\section*{Tetrahedron of unital qubit channels}

\paragraph{Problem.} Let $\Phi$ be a linear map on complex $2\times2$ matrices that preserves Hermiticity and trace and satisfies $\Phi(\mathbb 1)=\mathbb 1$ (unital).
\begin{itemize}
\item[(a)] Show that, up to unitaries before and after, $\Phi$ scales the Bloch axes by real numbers $\lambda_1,\lambda_2,\lambda_3$. [6 marks]
\item[(b)] Show that $\Phi$ is completely positive if and only if
\begin{equation}
|\lambda_1+\lambda_2|\le 1+\lambda_3,\qquad |\lambda_1-\lambda_2|\le 1-\lambda_3 .
\label{eq:cp}
\end{equation}
[7 marks]
\item[(c)] Deduce that every unital qubit channel is a mixture of at most four unitaries, that the allowed $(\lambda_1,\lambda_2,\lambda_3)$ fill a tetrahedron, and that the number four cannot be lowered in general. [6 marks]
\item[(d)] Apply the result to a relaxing proton spin in liquid water at high temperature. [6 marks]
\end{itemize}

\paragraph{Conventions.} The Pauli matrices are $\sigma_1,\sigma_2,\sigma_3$, with $\sigma_0=\mathbb 1$ and
\begin{equation}
\sigma_1=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_2=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
A state is $\rho=\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)$ with real Bloch vector $\mathbf r$, $|\mathbf r|\le1$. For a unitary $V$, write $\mathcal C_V(X)=VXV^\dagger$. The map $\Phi$ is completely positive (CP) if $(\Phi\otimes\mathrm{id}_n)(X)\ge0$ for every $n\ge1$ and every $X\ge0$. A channel is a CP map that preserves the trace. A CP map preserves Hermiticity, because a Hermitian matrix is a difference of two positive ones. Hence every unital qubit channel satisfies the premises of the problem.

\subsection*{Solution to (a): reduction to three scale factors}

\textbf{Step 1: the Bloch matrix.} The matrix $\Phi(\sigma_j)$ is Hermitian, and its trace is $\mathrm{Tr}\,\sigma_j=0$. It is therefore a real combination of the three Pauli matrices. Since $\mathrm{Tr}(\sigma_i\sigma_j)=2\delta_{ij}$,
\begin{equation}
\Phi(\sigma_j)=\sum_{i=1}^3 T_{ij}\,\sigma_i,\qquad
T_{ij}=\tfrac12\mathrm{Tr}\,[\sigma_i\Phi(\sigma_j)]\in\mathbb R .
\end{equation}
With $\Phi(\mathbb 1)=\mathbb 1$ and linearity,
\begin{equation}
\Phi\!\left(\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)\right)
=\tfrac12\bigl(\mathbb 1+(T\mathbf r)\cdot\boldsymbol\sigma\bigr).
\end{equation}
A unital map thus acts on the Bloch vector by a real $3\times3$ matrix, without a shift.

\textbf{Step 2: proper rotations.} The singular value decomposition gives $T=O_1DO_2^{\mathsf T}$ with real orthogonal $O_1,O_2$ and a diagonal $D\ge0$. Put $\varepsilon_i=\det O_i=\pm1$ and define
\begin{equation}
R_1=\varepsilon_1O_1,\qquad R_2=\varepsilon_2O_2^{\mathsf T},\qquad
L=\varepsilon_1\varepsilon_2D=\mathrm{diag}(\lambda_1,\lambda_2,\lambda_3).
\end{equation}
In three dimensions $\det(\varepsilon_iO_i)=\varepsilon_i^3\det O_i=\varepsilon_i^4=1$, so $R_1$ and $R_2$ are proper rotations. The signs cancel in the product because $\varepsilon_i^2=1$:
\begin{equation}
T=R_1\,L\,R_2 .
\label{eq:svd}
\end{equation}
The $\lambda_j$ are real and may be negative.

\textbf{Step 3: each proper rotation comes from a unitary.} For a unit vector $\mathbf n$ let
\begin{equation}
U(\theta)=e^{-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2}
=\cos\tfrac\theta2\,\mathbb 1-i\sin\tfrac\theta2\;\mathbf n\cdot\boldsymbol\sigma ,
\end{equation}
where the second form follows from $(\mathbf n\cdot\boldsymbol\sigma)^2=\mathbb 1$. The matrix $U(\theta)(\mathbf r\cdot\boldsymbol\sigma)U(\theta)^\dagger$ is Hermitian and traceless, so it equals $\mathbf r(\theta)\cdot\boldsymbol\sigma$ for a real vector $\mathbf r(\theta)$ with $\mathbf r(0)=\mathbf r$. Differentiation and the rule $[\mathbf a\cdot\boldsymbol\sigma,\mathbf b\cdot\boldsymbol\sigma]=2i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma$ give
\begin{equation}
\frac{d\mathbf r}{d\theta}\cdot\boldsymbol\sigma
=-\frac i2\,[\mathbf n\cdot\boldsymbol\sigma,\mathbf r(\theta)\cdot\boldsymbol\sigma]
=(\mathbf n\times\mathbf r(\theta))\cdot\boldsymbol\sigma .
\end{equation}
The solution of $d\mathbf r/d\theta=\mathbf n\times\mathbf r$ is
\begin{equation}
\mathbf r(\theta)=\mathbf r\cos\theta+(\mathbf n\times\mathbf r)\sin\theta
+\mathbf n(\mathbf n\cdot\mathbf r)(1-\cos\theta),
\end{equation}
the rotation by $\theta$ about $\mathbf n$. By Euler's rotation theorem every proper rotation in three dimensions has this form. Hence there are unitaries $U_1,U_2$ whose conjugations rotate Bloch vectors by $R_1,R_2$.

\textbf{Step 4: normal form.} Let $\Lambda$ be the linear map with $\Lambda(\mathbb 1)=\mathbb 1$ and $\Lambda(\sigma_j)=\lambda_j\sigma_j$. Equation \eqref{eq:svd} then reads
\begin{equation}
\Phi=\mathcal C_{U_1}\circ\Lambda\circ\mathcal C_{U_2}.
\label{eq:normal}
\end{equation}
Both sides agree on $\mathbb 1,\sigma_1,\sigma_2,\sigma_3$, which span all $2\times2$ matrices. This proves (a).

\subsection*{Solution to (b): complete positivity}

\textbf{Step 5: the unitaries do not matter.} For $X\ge0$,
\begin{equation}
(\mathcal C_V\otimes\mathrm{id}_n)(X)=(V\otimes\mathbb 1)\,X\,(V\otimes\mathbb 1)^\dagger\ge0 ,
\label{eq:conj}
\end{equation}
so every $\mathcal C_V$ is CP. Compositions of CP maps are CP. By \eqref{eq:normal}, $\Phi$ is CP if $\Lambda$ is. Conversely $\Lambda=\mathcal C_{U_1^\dagger}\circ\Phi\circ\mathcal C_{U_2^\dagger}$ is CP if $\Phi$ is. It remains to decide when $\Lambda$ is CP.

\textbf{Step 6: necessity.} Take $n=2$ and the vector $|\Omega\rangle=(|00\rangle+|11\rangle)/\sqrt2$. Its projector has the four entries $\tfrac12$ at the corners of a $4\times4$ matrix and zeros elsewhere, in the order $|00\rangle,|01\rangle,|10\rangle,|11\rangle$. In Pauli form,
\begin{equation}
|\Omega\rangle\langle\Omega|=\tfrac14\left(\mathbb 1\otimes\mathbb 1
+\sigma_1\otimes\sigma_1-\sigma_2\otimes\sigma_2+\sigma_3\otimes\sigma_3\right).
\end{equation}
Indeed $\mathbb 1\otimes\mathbb 1+\sigma_3\otimes\sigma_3=\mathrm{diag}(2,0,0,2)$, while $\sigma_1\otimes\sigma_1-\sigma_2\otimes\sigma_2$ has the entry 2 at the two off-diagonal corners and zeros elsewhere. Acting with $\Lambda$ on the first factor multiplies the last three terms by $\lambda_1,\lambda_2,\lambda_3$:
\begin{equation}
J=(\Lambda\otimes\mathrm{id}_2)(|\Omega\rangle\langle\Omega|)=\frac14
\begin{pmatrix}
1+\lambda_3&0&0&\lambda_1+\lambda_2\\
0&1-\lambda_3&\lambda_1-\lambda_2&0\\
0&\lambda_1-\lambda_2&1-\lambda_3&0\\
\lambda_1+\lambda_2&0&0&1+\lambda_3
\end{pmatrix}.
\label{eq:J}
\end{equation}
This matrix splits into two $2\times2$ blocks of the form $\begin{pmatrix}a&b\\b&a\end{pmatrix}$, each with eigenvalues $a\pm b$. The eigenvalues of $J$ are therefore
\begin{equation}
\begin{aligned}
p_0&=\tfrac14(1+\lambda_1+\lambda_2+\lambda_3), &
p_3&=\tfrac14(1-\lambda_1-\lambda_2+\lambda_3),\\
p_1&=\tfrac14(1+\lambda_1-\lambda_2-\lambda_3), &
p_2&=\tfrac14(1-\lambda_1+\lambda_2-\lambda_3).
\end{aligned}
\label{eq:p}
\end{equation}
If $\Lambda$ is CP, then $J\ge0$ and all four $p_k$ are non-negative. The pair $p_0,p_3\ge0$ is the same as $|\lambda_1+\lambda_2|\le1+\lambda_3$. The pair $p_1,p_2\ge0$ is the same as $|\lambda_1-\lambda_2|\le1-\lambda_3$. So \eqref{eq:cp} is necessary.

\textbf{Step 7: sufficiency.} Assume \eqref{eq:cp}. Then the $p_k$ in \eqref{eq:p} are non-negative. They add up to 1, because each $\lambda_j$ enters twice with each sign. Consider the mixture
\begin{equation}
M(\rho)=\sum_{k=0}^3p_k\,\sigma_k\rho\,\sigma_k .
\end{equation}
For $j,k\in\{1,2,3\}$ one has $\sigma_k\sigma_j\sigma_k=\sigma_j$ if $k=j$ and $-\sigma_j$ if $k\ne j$, since different Pauli matrices anticommute and $\sigma_k^2=\mathbb 1$. Hence $M(\mathbb 1)=\mathbb 1$ and
\begin{equation}
\begin{aligned}
M(\sigma_1)&=(p_0+p_1-p_2-p_3)\,\sigma_1=\lambda_1\sigma_1,\\
M(\sigma_2)&=(p_0-p_1+p_2-p_3)\,\sigma_2=\lambda_2\sigma_2,\\
M(\sigma_3)&=(p_0-p_1-p_2+p_3)\,\sigma_3=\lambda_3\sigma_3,
\end{aligned}
\label{eq:inverse}
\end{equation}
where the last equalities follow by inserting \eqref{eq:p}. So $M=\Lambda$. By \eqref{eq:conj} each term of $M$ is CP, and a sum of CP maps with non-negative weights is CP. Hence $\Lambda$, and with it $\Phi$, is CP. This proves (b).

\subsection*{Solution to (c): mixture and tetrahedron}

\textbf{Step 8: at most four unitaries.} Let $\Phi$ be a unital qubit channel. Then \eqref{eq:cp} holds, and inserting $\Lambda=M$ into \eqref{eq:normal} gives
\begin{equation}
\Phi(\rho)=\sum_{k=0}^3p_k\,V_k\rho V_k^\dagger,\qquad V_k=U_1\sigma_kU_2 .
\label{eq:mix}
\end{equation}
Each $V_k$ is a product of unitaries and so is unitary. The $p_k$ are probabilities, and terms with $p_k=0$ drop out. This is a mixture of at most four unitaries.

\textbf{Step 9: the tetrahedron.} Equation \eqref{eq:inverse} can be written as
\begin{equation}
\begin{pmatrix}\lambda_1\\\lambda_2\\\lambda_3\end{pmatrix}
=p_0\begin{pmatrix}1\\1\\1\end{pmatrix}
+p_1\begin{pmatrix}1\\-1\\-1\end{pmatrix}
+p_2\begin{pmatrix}-1\\1\\-1\end{pmatrix}
+p_3\begin{pmatrix}-1\\-1\\1\end{pmatrix}.
\end{equation}
The allowed points are thus the convex combinations of four vertices. By \eqref{eq:p} the weights are fixed uniquely by the point, so the vertices do not lie in one plane and the region is a solid tetrahedron. Any two vertices differ by 2 in magnitude in exactly two coordinates, so all edges have length $2\sqrt2$ and the tetrahedron is regular. Its vertices are the maps $\mathcal C_{\sigma_k}$, and its faces are the planes $p_k=0$.

\textbf{Step 10: four can be necessary.} Suppose $\Lambda=\sum_{m=1}^{N}q_m\,\mathcal C_{W_m}$ with unitaries $W_m$ and probabilities $q_m$. Then
\begin{equation}
J=\sum_{m=1}^{N}q_m\,|w_m\rangle\langle w_m|,\qquad |w_m\rangle=(W_m\otimes\mathbb 1)|\Omega\rangle ,
\end{equation}
so the rank of $J$ is at most $N$. The eigenvalues of $J$ are the $p_k$. Inside the tetrahedron all four are positive, the rank is 4, and $N\ge4$. This completes (c).

\subsection*{Solution to (d): proton spin in liquid water}

\textbf{Step 11: the model.} Take a model proton spin $\tfrac12$ in the liquid rinse water of a wafer-cleaning bath. The static field points along axis 3, the Hamiltonian is $H=-\tfrac12h\nu\,\sigma_3$ with Larmor frequency $\nu$, and $|0\rangle$ is the lower level. In the frame that rotates with the precession, the spin is assumed to obey the Bloch equations
\begin{equation}
\dot r_{1}=-\frac{r_{1}}{T_2},\qquad \dot r_{2}=-\frac{r_{2}}{T_2},\qquad
\dot r_3=-\frac{r_3-r_{\rm eq}}{T_1}.
\end{equation}
The Boltzmann populations of the two levels give the equilibrium polarisation
\begin{equation}
r_{\rm eq}=\frac{e^{h\nu/2k_BT}-e^{-h\nu/2k_BT}}{e^{h\nu/2k_BT}+e^{-h\nu/2k_BT}}
=\tanh\frac{h\nu}{2k_BT}.
\end{equation}
Integration over a time $t$ multiplies $r_1$ and $r_2$ by $e^{-t/T_2}$ and gives
\begin{equation}
r_3(t)=e^{-t/T_1}r_3(0)+s,\qquad s=r_{\rm eq}\left(1-e^{-t/T_1}\right).
\end{equation}
In the high-temperature limit $h\nu/k_BT\to0$ both $r_{\rm eq}$ and the shift $s$ vanish. The map is then unital, with
\begin{equation}
\lambda_1=\lambda_2=e^{-t/T_2},\qquad \lambda_3=e^{-t/T_1}.
\end{equation}

\textbf{Step 12: condition on the relaxation times.} The second inequality in \eqref{eq:cp} reads $0\le1-e^{-t/T_1}$ and holds for $t\ge0$. The first requires
\begin{equation}
g(t)=1+e^{-t/T_1}-2e^{-t/T_2}\ge0 .
\end{equation}
Here $g(0)=0$ and $g'(0)=2/T_2-1/T_1$. If $T_2>2T_1$, then $g'(0)<0$ and $g$ is negative at short times. If $T_2\le2T_1$, then $e^{-t/T_2}\le e^{-t/2T_1}$ and
\begin{equation}
g(t)\ge1+e^{-t/T_1}-2e^{-t/2T_1}=\left(1-e^{-t/2T_1}\right)^2\ge0 .
\end{equation}
In the unital model, complete positivity at all times $t\ge0$ is therefore equivalent to $T_2\le2T_1$.

\textbf{Step 13: numbers.} Let the temperature be 300 K, the Larmor frequency 400 MHz and the evolution time 1 s. The assumed relaxation times are $T_1=3$ s and $T_2=2$ s, which satisfy $T_2\le2T_1$. The equilibrium polarisation is 0.00320\,\%, and the shift $s$ is 0.00091\,\%. The unital model sets this shift to zero. The scale factors are
\begin{equation}
\lambda_1=\lambda_2=0.6065,\qquad \lambda_3=0.7165,
\end{equation}
and \eqref{eq:p} gives the weights
\begin{equation}
p_0=0.7324,\qquad p_1=p_2=0.0709,\qquad p_3=0.1259.
\end{equation}
In the rotating frame the relaxation is thus equivalent to leaving the spin alone with probability $p_0$ and turning it by $\pi$ about axis 1, 2 or 3 with probabilities $p_1,p_2,p_3$. In the laboratory frame each $\sigma_k$ is followed by the precession $e^{i\pi\nu t\sigma_3}$, so $V_k=e^{i\pi\nu t\sigma_3}\sigma_k$ in \eqref{eq:mix}. As a check, $p_0-p_3=0.6065$ reproduces $\lambda_1$, and $p_0+p_3-2p_1=0.7165$ reproduces $\lambda_3$. All four weights are positive, so by Step 10 this model channel needs four unitaries.

Evolution time $t$ is the varied parameter in the plot of the weight $p_3=g(t)/4$ of the unital model, with $T_1=3$ s held fixed and three values of $T_2$. For $T_2=2$ s and at the limit $T_2=2T_1=6$ s the weight never falls below zero. For $T_2=4T_1=12$ s it is negative at short times, where the map is not completely positive, and turns positive only later.

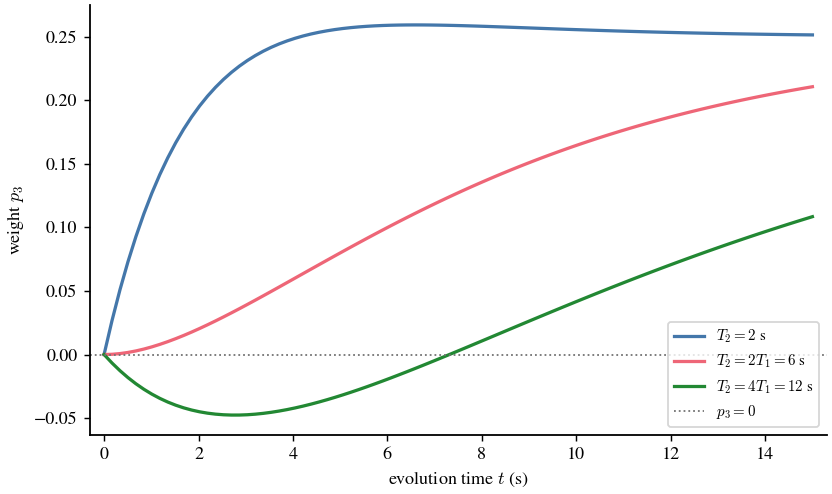

